\section*{Subthreshold sheet density of a fully depleted dual-gate film}

An undoped semiconductor film of thickness $d$ lies between two insulators, each with its own gate. Its electron sheet density below threshold follows from the two surface potentials, which in turn follow from the two gate voltages.

\subsection*{Premises and conventions}

The coordinate $x$ runs from surface 1 at $x=0$ to surface 2 at $x=d$. The elementary charge $q$ is positive, and $u_T=kT/q$ is the thermal voltage.

\begin{enumerate}
\item The potential $\phi$ depends on $x$ alone. The film has uniform permittivity $\varepsilon$ and contains no dopant charge, trap charge or hole charge.
\item The electrons are nondegenerate, and their quasi-Fermi level is constant across the thickness. The band structure is uniform and size quantization is left out. With $n_0$ the electron density at $\phi=0$,
\begin{equation}
n(x)=n_0\,e^{\phi(x)/u_T}. \label{eq:boltz}
\end{equation}
\item Below threshold, the electron charge is left out of Poisson's equation. Step 4 bounds the resulting error.
\item The insulators and the interfaces carry no charge. The insulator capacitances per area are $C_1$ and $C_2$. Each gate voltage $V_i$ is measured from its flat-band value, so that $V_i-\phi_i$ is the voltage across insulator $i$, where $\phi_1=\phi(0)$ and $\phi_2=\phi(d)$.
\end{enumerate}

\subsection*{Step 1: the potential}

Without charge in the film, Poisson's equation is $\phi''=0$. Two integrations and the two surface values give
\begin{equation}
\phi(x)=\phi_1-(\phi_1-\phi_2)\frac{x}{d}. \label{eq:linear}
\end{equation}

The electric displacement $D$, counted positive from gate 1 towards gate 2, is the same in all three layers because none of them, and no interface, holds charge:
\begin{equation}
D=C_1(V_1-\phi_1)=\frac{\varepsilon}{d}(\phi_1-\phi_2)=C_2(\phi_2-V_2).
\end{equation}
Solving each equality for its voltage drop and adding the three drops gives
\begin{equation}
V_1-V_2=DS,\qquad S=\frac1{C_1}+\frac d\varepsilon+\frac1{C_2}.
\end{equation}
Subtracting the drop across insulator 1 from $V_1$, and adding the drop across insulator 2 to $V_2$, yields
\begin{equation}
\phi_1=V_1-\frac{V_1-V_2}{C_1S},\qquad
\phi_2=V_2+\frac{V_1-V_2}{C_2S}. \label{eq:surface}
\end{equation}

\subsection*{Step 2: the sheet density}

The sheet density is the integral of $n$ over the thickness. Define the potential difference in thermal units,
\begin{equation}
a=\frac{\phi_1-\phi_2}{u_T},
\end{equation}
and substitute $s=x/d$. Equations (\ref{eq:boltz}) and (\ref{eq:linear}) then give
\begin{equation}
N_s=\int_0^d n\,dx
=n_0d\,e^{\phi_1/u_T}\int_0^1e^{-as}\,ds
=n_0d\,e^{\phi_1/u_T}\,\frac{1-e^{-a}}{a}. \label{eq:aform}
\end{equation}
Since $e^{\phi_1/u_T}e^{-a}=e^{\phi_2/u_T}$, this becomes
\begin{equation}
\boxed{\,N_s=n_0d\,\frac{kT}{q}\,
\frac{e^{q\phi_1/kT}-e^{q\phi_2/kT}}{\phi_1-\phi_2}\,} \label{eq:main}
\end{equation}
for $\phi_1\neq\phi_2$. Exchanging the two surfaces changes the sign of both numerator and denominator, so $N_s$ is unchanged.

\subsection*{Step 3: from volume to surface conduction}

Let the electron mobility $\mu$ be independent of $x$. The sheet conductance is then $q\mu N_s$, and each layer contributes in proportion to its local density $n(x)$.

\textbf{Equal surface potentials.} For $a=0$ the integrand in equation (\ref{eq:aform}) equals 1, so
\begin{equation}
N_s=n_0d\,e^{\phi_1/u_T}. \label{eq:volume}
\end{equation}
The density is uniform and the whole thickness conducts equally. Equation (\ref{eq:main}) approaches the same value as $\phi_2\to\phi_1$, because $(1-e^{-a})/a\to1$.

\textbf{Strongly unequal surface potentials.} Take $\phi_1>\phi_2$; in the opposite case, exchange the labels. As $a$ grows, $e^{-a}$ vanishes and
\begin{equation}
N_s\to n_0e^{\phi_1/u_T}\,\frac da,\qquad
\frac da=\frac{u_T\,d}{\phi_1-\phi_2}.
\end{equation}
This is the density at surface 1 times an effective layer thickness $d/a$, which is the thermal voltage divided by the field in the film.

\textbf{Between the limits.} The mean distance of the electrons from surface 1 tracks the transition. Integration by parts in the numerator gives
\begin{equation}
\frac{\bar x}{d}=\frac{\int_0^1 s\,e^{-as}\,ds}{\int_0^1e^{-as}\,ds}
=\frac1a-\frac1{e^a-1}. \label{eq:centroid}
\end{equation}
It tends to $1/2$ for $a\to0$, which is the middle of the film. For large $a$ it approaches $1/a$, so the electrons gather at surface 1.

\subsection*{Step 4: a bound on the neglected electron charge}

Keep the gate voltages fixed and restore the electron charge. Write the potential as $\phi+w$, with $\phi$ the linear solution, and let $n$ and $N=\int_0^d n\,dx$ now denote the densities that include this charge. Poisson's equation and the continuity of displacement at the surfaces require
\begin{equation}
\varepsilon w''=qn,\qquad
\varepsilon w'(0)=C_1w(0),\qquad
-\varepsilon w'(d)=C_2w(d). \label{eq:wproblem}
\end{equation}
Define the inverse capacitances per area from depth $x$ to each gate,
\begin{equation}
A(x)=\frac1{C_1}+\frac x\varepsilon,\qquad
B(x)=\frac1{C_2}+\frac{d-x}\varepsilon,\qquad A+B=S.
\end{equation}
The solution satisfies
\begin{equation}
w(x)=-q\int_0^dG(x,x')\,n(x')\,dx',\qquad
G(x,x')=\frac{A(x_<)\,B(x_>)}{S}, \label{eq:green}
\end{equation}
where $x_<$ and $x_>$ are the smaller and larger of $x$ and $x'$. Indeed, $A$ meets the boundary condition at $x=0$ and $B$ the one at $x=d$. At $x=x'$, the slope $\varepsilon\,\partial G/\partial x$ jumps by $-(A+B)/S=-1$, which reproduces $\varepsilon w''=qn$.

Because $G>0$, the correction $w$ is negative. The electron density therefore lies below that of the linear potential, and $N\le N_s$. Further, $A$ increases and $B$ decreases with $x$, so
\begin{equation}
G(x,x')\le\frac{A(x')B(x')}{S}
=\frac S4-\frac{[A(x')-B(x')]^2}{4S}\le\frac S4.
\end{equation}
Hence $|w|\le qNS/4\le qN_sS/4$. Inserting this largest possible shift into the Boltzmann factor gives
\begin{equation}
N_s\,e^{-\eta}\le N\le N_s,\qquad
\eta=\frac{qN_sS}{4u_T}. \label{eq:bound}
\end{equation}
Since $1-e^{-\eta}\le\eta$, equation (\ref{eq:main}) overestimates the sheet density by at most the fraction $\eta$ of $N_s$. The condition $\eta\ll1$ is therefore sufficient for leaving out the electron charge.

\subsection*{Numerical illustration}

Consider an undoped polycrystalline silicon film of thickness 40 nm at 300 K, with its traps passivated so that their charge is taken as zero. The model film is given the static dielectric constant of bulk silicon, 11.7 (compiled value at 300 K, Ioffe Institute). The density at zero potential is assumed to be $n_0$ = 10¹⁰ cm$^{-3}$. The gate insulators are 10 nm and 40 nm thick, with an assumed relative permittivity of 4; their capacitances per area are this permittivity times $\varepsilon_0$, divided by the thickness. The gate voltages from flat band are $V_1$ = 0.4 V and $V_2$ = −0.5 V.

Equation (\ref{eq:surface}) supplies the surface potentials. Equations (\ref{eq:main}), (\ref{eq:centroid}) and (\ref{eq:bound}) then supply the remaining entries:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Surface potential $\phi_1$ & 0.259 V \\
Surface potential $\phi_2$ & 0.0654 V \\
Difference in thermal units $a$ & 7.48 \\
Sheet density $N_s$ & 1.18 × 10⁸ cm$^{-2}$ \\
Mean electron distance $\bar x$ from surface 1 & 5.33 nm \\
Charge bound $\eta$ & 0.00330 \\
\hline
\end{tabular}
\end{center}

The bound $\eta$ is below 1 percent, so leaving out the electron charge changes the model's sheet density by less than 1 percent. The mean distance is less than a quarter of the film thickness: conduction is concentrated near surface 1.

The same sheet density can be obtained with volume conduction. With $V_1=V_2=V$, equation (\ref{eq:surface}) gives $\phi_1=\phi_2=V$, and equation (\ref{eq:volume}) requires
\begin{equation}
V=u_T\ln\frac{N_s}{n_0d}.
\end{equation}
This common gate voltage is 0.207 V. The electrons then fill the film uniformly, with a mean distance of 20 nm from surface 1. The two bias conditions give equal sheet densities, while the density at surface 1 is 7.48 times as large in the one-sided case as in the uniform case.

The one-sided density starts far above the uniform one at surface 1 and drops below it at a depth of 10.8 nm. The curves show $n(x)$ across the 40 nm film for $V_1$ = 0.4 V and $V_2$ = −0.5 V, and for the common gate voltage of 0.207 V. The areas under them are equal, since both bias conditions give the same $N_s$.

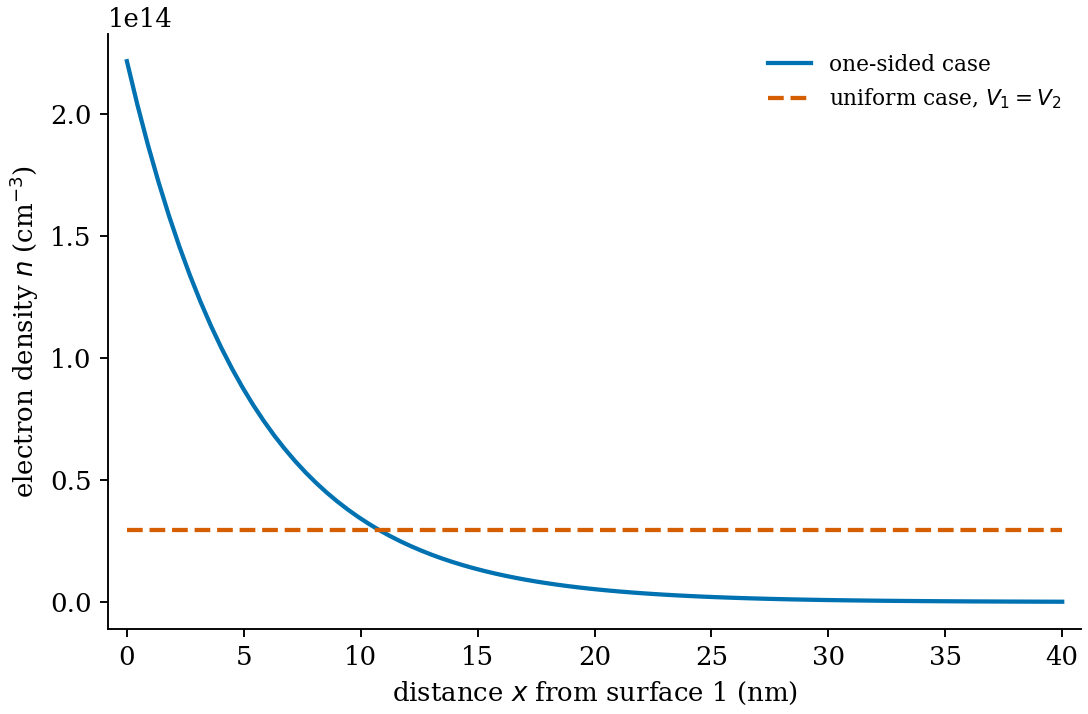

